## Does heat spread sideways in a bowed wafer?

The local offset formula treats each patch of wafer as if it exchanged heat only vertically. I want to know what lateral conduction does to the temperature pattern caused by bow.

**Where the assumption enters.** A wafer of radius $a$, thickness $t$ and conductivity $k_w$ faces a satellite at uniform temperature $T_s$. It loses a fixed, uniform net flux $q$ upward. I take its temperature $T_w$ as uniform through the thickness and its rim as insulated. With $\Delta=T_s-T_w$, the heat balance per unit area is

$$-k_w t\,\nabla^2\Delta+\left(\frac{k_g}{g(r)}+h_r\right)\Delta=q .$$

Here $k_g$ is the gas conductivity, and $h_r=4\varepsilon_{\rm eff}\sigma T^3$ is the linearised radiative coefficient, held fixed at the nominal wafer temperature $T$. Deleting the first term gives the local result $\Delta=q/(k_g/g+h_r)$.

**Putting conduction back.** I write the gap as $g(r)=g_0+b\,r^2/a^2$, so $b>0$ means a raised rim, and work to first order in $b$. Define

$$H=\frac{k_g}{g_0}+h_r,\qquad \Delta_0=\frac{q}{H},\qquad S=\frac{q\,k_g}{g_0^2H^2},\qquad \ell=\sqrt{\frac{k_w t}{H}} .$$

Setting $\Delta=\Delta_0+\theta$ gives

$$\theta-\ell^2\nabla^2\theta=S b\,\frac{r^2}{a^2}.$$

The local answer is the right-hand side. Its slope at the rim is $2Sb/a$, but an insulated rim requires zero slope. The solution that is regular at the centre and meets this condition is

$$\theta=Sb\left[\frac{r^2}{a^2}+\frac{4\ell^2}{a^2}-\frac{2\ell}{a}\frac{I_0(r/\ell)}{I_1(a/\ell)}\right],$$

where $I_0$ and $I_1$ are modified Bessel functions. With $x=a/\ell$, the rim-to-centre difference is

$$\theta(a)-\theta(0)=Sb\,(1-f),\qquad f=\frac{2}{x}\,\frac{I_0(x)-1}{I_1(x)}=\frac{2}{x}+\frac{1}{x^2}+\dots\quad(x\gg1).$$

So the first correction is the fraction $-2\ell/a$. It is linear in $\ell/a$ because of the rim condition; the centre moves only at second order, by $4\ell^2Sb/a^2$. Integrating the equation for $\theta$ over the disc removes the conduction term, so the area-averaged offset stays at its local value. Conduction redistributes the bow signal without changing its mean.

**Size at 650 °C.** I use a model GaAs wafer on a gas-foil-rotated satellite, with H₂ in the gap between them:

| Quantity | Value | Status |
|---|---|---|
| $a$ | 50 mm | given |
| $t$ | 0.6 mm | given |
| $g_0$ | 100 µm | given |
| $b$ | 10 µm | given |
| $q$ | 20000 W/m² | assumed |
| $k_g$ | 0.4 W/(m K) | assumed |
| $k_w$ | 20 W/(m K) | assumed |
| $\varepsilon_{\rm eff}$ | 0.5 | assumed |

These give $\Delta_0=$ 4.89 K and $\ell=$ 1.71 mm. The local formula predicts a rim cooler than the centre by 0.478 K. The first correction lowers this difference by 6.85 %, and the full Bessel expression by 6.97 %, or 0.0334 K. The corrected difference is 0.445 K.

The offset change $\theta$ caused by the bow is plotted against radius in the outer part of the wafer, for $b=$ 10 µm and $g_0=$ 100 µm, with the other values as in the table. The two curves nearly coincide until a few $\ell$ from the rim, where conduction flattens the profile to zero slope and leaves it below the local result.

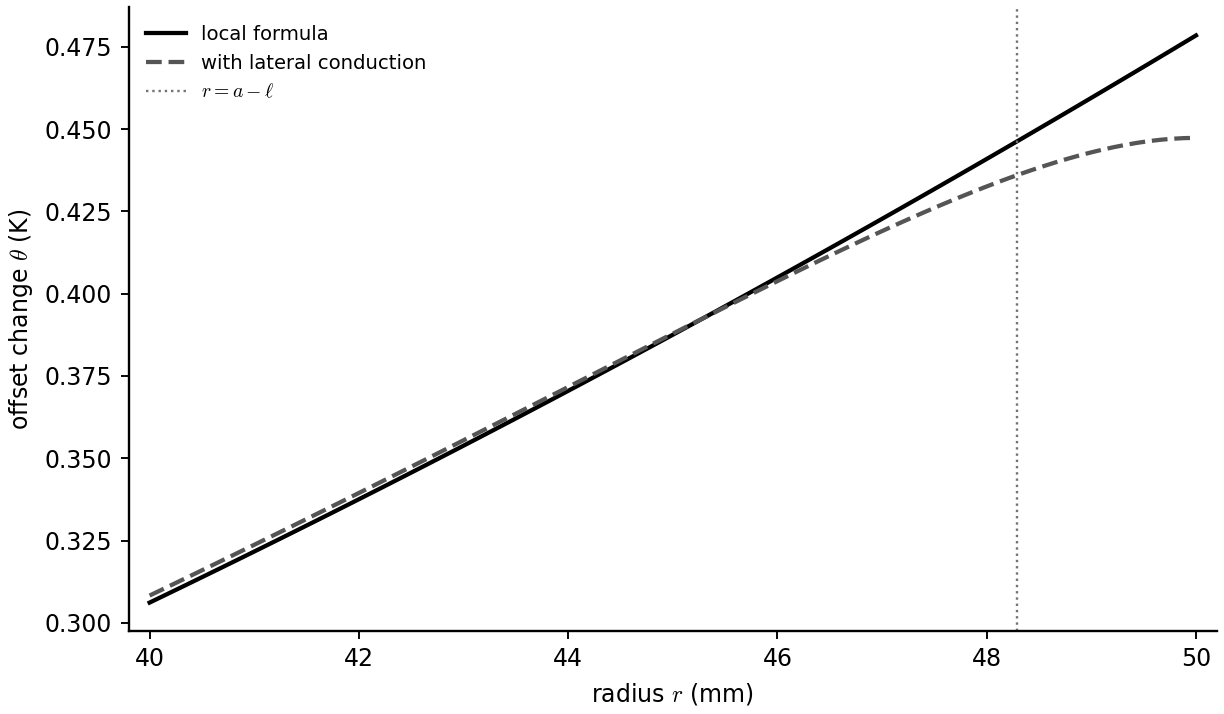

For this model I can keep the local sensitivity at the centre, where the shift is 2.2 mK. At the rim I include the factor $1-2\ell/a$. A wider gap lowers $H$ and lengthens $\ell$, so the fractional correction $2\ell/a$ grows with the gap.